\section*{The contact Knight shift of a copper-like model metal}

\subsection*{Problem}

A nucleus of gyromagnetic ratio $\gamma>0$ in a field $B$ along $z$ resonates at $\nu_0=\gamma B/2\pi$. In a metal the conduction electrons add a field $\Delta B$ at the nucleus and move the line to $\nu$. The Knight shift is defined as
\begin{equation}
K=\frac{\nu-\nu_0}{\nu_0}=\frac{\Delta B}{B}.
\end{equation}

Treat $^{63}$Cu in copper with the following model, in SI units.
\begin{itemize}
\item Each primitive cell, of volume $\Omega$, holds one atom and one conduction electron. The assumed density is $n=1/\Omega=85\,\mathrm{nm^{-3}}$.
\item The electrons are nonrelativistic and independent, with $g=2$, band energy $E=\hbar^2k^2/2m_e$ and Fermi energy $E_F$. The field $B$ is taken to act on their spins alone, so Landau quantisation is omitted.
\item The Bloch functions $\psi_{\mathbf k}$ are normalised to one in a cell, with the nucleus at $\mathbf r=0$. The average of $|\psi_{\mathbf k}(0)|^2$ over the Fermi surface is $P_F$, and the average at neighbouring energies is taken to be the same. Assume $\Omega P_F=300$; a plane wave would give 1.
\item The nucleus is a point dipole. Its contact coupling is kept to first order, and dipolar and orbital fields are omitted. Assume $\gamma/2\pi=11\,\mathrm{MHz/T}$ for the model's $^{63}$Cu and $12\,\mathrm{MHz/T}$ for a second isotope.
\item The field is $B=10\,\mathrm{T}$ and the temperature is $T=293\,\mathrm{K}$. The linear expansion coefficient is the compiled value for copper at this temperature, $\alpha_L=16.5\,\mathrm{ppm/K}$ (Kaye and Laby).
\end{itemize}

(a) Express $K$ through the Pauli volume susceptibility $\chi_P$.

(b) Evaluate $K$, $\Delta B$ and the frequency shift of each isotope. Find the $\Omega P_F$ that a made-up reading $K=0.24\,\%$ would require.

(c) Find how $K$ depends on field, and how it changes on warming by $100\,\mathrm{K}$ if $P_F$ and $\alpha_L$ stay constant.

\subsection*{Solution}

\subsubsection*{Step 1. The contact interaction}

\textbf{Predict.} At any $r>0$ the field of a point dipole averages to zero over directions. Does its integral over a ball centred on the dipole vanish too?

\medskip
It does not. The nuclear moment $\boldsymbol\mu_n=\gamma\hbar\mathbf I$ has the vector potential $\mathbf A=\mu_0\,\boldsymbol\mu_n\times\hat{\mathbf r}/4\pi r^2$. The volume integral of $\mathbf B_n=\nabla\times\mathbf A$ equals the surface integral of $\hat{\mathbf r}\times\mathbf A$. With $\theta$ measured from $\boldsymbol\mu_n$, the transverse components cancel and
\begin{equation}
\int\mathbf B_n\,d^3r=\frac{\mu_0\boldsymbol\mu_n}{4\pi}\,2\pi\int_0^\pi\sin^3\theta\,d\theta=\frac23\mu_0\boldsymbol\mu_n .
\end{equation}
This is independent of the radius, so $\mathbf B_n$ contains the term $\frac23\mu_0\boldsymbol\mu_n\delta(\mathbf r)$. Electron $i$ has the moment $-2\mu_B\mathbf S_i$, where $\mu_B>0$ and the spins $\mathbf S_i$ and $\mathbf I$ are dimensionless. The energy of the electron moments in the delta-function field is
\begin{equation}
H_c=\frac43\mu_0\mu_B\gamma\hbar\sum_i\mathbf I\cdot\mathbf S_i\,\delta(\mathbf r_i).
\end{equation}

\subsubsection*{Step 2. The field at the nucleus}

\textbf{Predict.} Which electron spin direction is in the majority, and does the line move up or down?

\medskip
An electron with $S_z=\mp\frac12$ has the energy $E\mp b$, where $b=\mu_BB$. The majority therefore has $S_z=-\frac12$, with its moment along the field. To first order, replace the electron operators in $H_c$ by their thermal averages, whose transverse components vanish. Adding the nuclear Zeeman energy gives $-\gamma\hbar(B+\Delta B)I_z$, with
\begin{equation}\label{eq:field}
\Delta B=\frac23\mu_0\,m(0),\qquad
m(0)=-2\mu_B\Big\langle\sum_iS_{iz}\,\delta(\mathbf r_i)\Big\rangle .
\end{equation}
Here $m(0)$ is the spin magnetisation at the nucleus. It is positive, so the line moves up.

\subsubsection*{Step 3. The average over the Fermi sea}

\textbf{Predict.} Which of the occupied states contribute to $m(0)$?

\medskip
Orbitals filled with both spins cancel, which leaves those near the Fermi surface. In a crystal of $N$ cells, one electron has the density $|\psi_{\mathbf k}(0)|^2/N$ at the nucleus. With $f$ the Fermi function at chemical potential $\zeta$,
\begin{equation}
m(0)=\frac{\mu_B}{N}\sum_{\mathbf k}|\psi_{\mathbf k}(0)|^2\,\big[f(E_{\mathbf k}-b)-f(E_{\mathbf k}+b)\big].
\end{equation}
Let $D(E)$ be the density of states per volume for both spins, so that $N^{-1}\sum_{\mathbf k}$ becomes $\frac12\Omega\int D\,dE$. Replacing $|\psi_{\mathbf k}(0)|^2$ by its average gives
\begin{equation}\label{eq:mag}
m(0)=\Omega P_F\,M,\qquad
M=\frac{\mu_B}{2}\int D(E)\,\big[f(E-b)-f(E+b)\big]\,dE ,
\end{equation}
where $M$ is the mean spin magnetisation. The bracket is a window of area $2b$ centred on $\zeta$, with a width set by the larger of $b$ and $k_BT$. For $b\ll E_F$ and $k_BT\ll E_F$, set $D=D(E_F)$ inside it. Then $M=\mu_B^2D(E_F)B$ and
\begin{equation}
\chi_P\equiv\frac{\mu_0M}{B}=\mu_0\mu_B^2D(E_F).
\end{equation}
Equations~\eqref{eq:field} and~\eqref{eq:mag} now give the answer to (a):
\begin{equation}\label{eq:K}
\boxed{K=\frac23\,\chi_P\,\Omega P_F}
\end{equation}
The Gaussian volume susceptibility is $\chi_P^{\mathrm{cgs}}=\chi_P/4\pi$, so the same result reads $K=(8\pi/3)\,\chi_P^{\mathrm{cgs}}\,\Omega P_F$.

\subsubsection*{Step 4. The numbers}

\textbf{Predict.} By what factor does $K$ exceed $\chi_P$? Which of $K$, $\Delta B$ and $\nu-\nu_0$ differs between the isotopes?

\medskip
The factor is $\frac23\Omega P_F=200$. Filling the Fermi sphere gives $k_F=(3\pi^2n)^{1/3}=13.6\,\mathrm{nm^{-1}}$ and
\begin{equation}
E_F=\frac{\hbar^2k_F^2}{2m_e}=1.13 \times 10^{-18}\,\mathrm{J}=7.05\,\mathrm{eV}.
\end{equation}
The number of states below $E$ grows as $E^{3/2}$, so
\begin{equation}
D(E_F)=\frac{3n}{2E_F}=1.13 \times 10^{47}\,\mathrm{J^{-1}\,m^{-3}}.
\end{equation}
The units cancel in the susceptibility:
\begin{equation}
\begin{split}
\chi_P&=\big(1.26 \times 10^{-6}\,\mathrm{T^2\,m^3\,J^{-1}}\big)\big(9.27 \times 10^{-24}\,\mathrm{J\,T^{-1}}\big)^2\\
&\quad\times\big(1.13 \times 10^{47}\,\mathrm{J^{-1}\,m^{-3}}\big)=1.22 \times 10^{-5}.
\end{split}
\end{equation}
For the model, Eq.~\eqref{eq:K} yields
\begin{equation}
K=0.244\,\%,\qquad \Delta B=KB=24.4\,\mathrm{mT}.
\end{equation}
Neither contains $\gamma$, so both are the same for the two isotopes. The frequency shift $K\nu_0$ is proportional to $\gamma$. It is $268\,\mathrm{kHz}$ at $\nu_0=110\,\mathrm{MHz}$ for the model's $^{63}$Cu, and $293\,\mathrm{kHz}$ at $120\,\mathrm{MHz}$ for the second isotope.

With the model's susceptibility, the reading of $0.24\,\%$ would require $\Omega P_F=K/(\frac23\chi_P)=295$.

\subsubsection*{Step 5. The dependence on field}

\textbf{Predict.} Is the first correction to $K$ linear or quadratic in $x=\mu_BB/E_F$?

\medskip
It is quadratic, because $M$ is odd in $B$ and $K\propto M/B$ by Eq.~\eqref{eq:mag}. At $T=0$ the majority and minority densities are $n_\pm=\frac12n(u\pm x)^{3/2}$, with $u=\zeta/E_F$. The condition $n_++n_-=n$ gives $u=1-x^2/4$ to second order. Through third order,
\begin{equation}
\frac{M}{n\mu_B}=\frac{n_+-n_-}{n}=\frac32u^{1/2}x-\frac{x^3}{16}=\frac32x\Big(1-\frac{x^2}{6}\Big).
\end{equation}
Here $x=8.21 \times 10^{-5}$, so the field lowers $K$ by the fraction $x^2/6=1.12 \times 10^{-9}$.

\subsubsection*{Step 6. The dependence on temperature}

\textbf{Predict.} Which changes $K$ more, the smearing of the Fermi edge or the expansion of the lattice?

\medskip
Take the smearing first, at fixed volume. For $B\to0$ the window in Eq.~\eqref{eq:mag} becomes $2b\,(-\partial f/\partial E)$. For a smooth function $G$ and $t=k_BT/E_F\ll1$, the Sommerfeld expansion to second order is
\begin{equation}
\int G(E)\Big(-\frac{\partial f}{\partial E}\Big)dE=G(\zeta)+\frac{\pi^2}{6}(k_BT)^2G''(\zeta).
\end{equation}
Applied to the number of states, $G\propto E^{3/2}$, at fixed $n$, it gives $\zeta=E_F(1-\pi^2t^2/12)$. Applied to $G=D\propto E^{1/2}$, it gives two relative corrections of $-\pi^2t^2/24$ each, one from the shift of $\zeta$ and one from $D''$. Hence
\begin{equation}
K(T)=K(0)\Big(1-\frac{\pi^2}{12}t^2\Big).
\end{equation}
At $293\,\mathrm{K}$, $t=0.00358$ and the reduction is the fraction $1.06 \times 10^{-5}$. Warming by $\Delta T=100\,\mathrm{K}$ lowers $K$ by a further fraction $8.43 \times 10^{-6}$.

For the expansion, insert $D(E_F)=3n/2E_F$ and $n\Omega=1$ into Eq.~\eqref{eq:K}:
\begin{equation}
K=\frac{\mu_0\mu_B^2P_F}{E_F}.
\end{equation}
Since $E_F\propto\Omega^{-2/3}$ and $d\ln\Omega/dT=3\alpha_L$, a constant $P_F$ implies $d\ln K/dT=2\alpha_L$. The warming then raises $K$ by the fraction
\begin{equation}
e^{2\alpha_L\Delta T}-1=0.00331.
\end{equation}
Expansion is the larger effect, by a factor of $390$. Under the premise of constant $P_F$, the model's shift rises from $0.2440\,\%$ to $0.2448\,\%$ over the $100\,\mathrm{K}$ interval.

A gap of more than two orders of magnitude separates the two effects when the sizes of their fractional changes in $K$ are plotted against the warming $\Delta T$ from $293\,\mathrm{K}$, with $P_F$ and $\alpha_L$ held constant. Both grow almost in proportion to $\Delta T$, so the curves run nearly parallel on the logarithmic axes. Their ratio falls only from $460$ for slight warming to $390$ at $\Delta T=100\,\mathrm{K}$, because the smearing is quadratic in $T$.

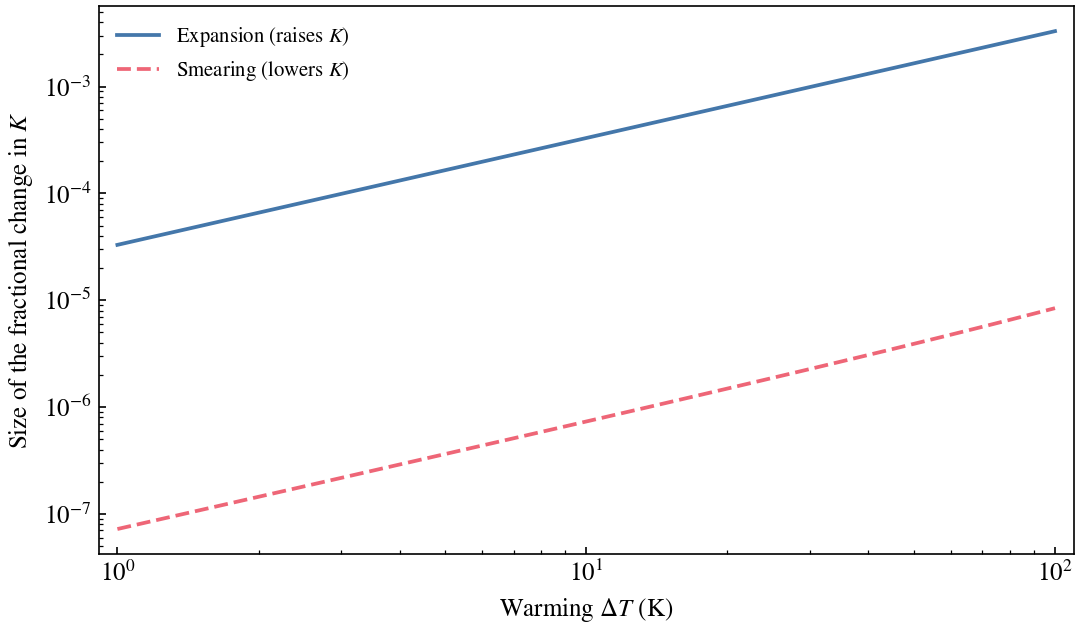

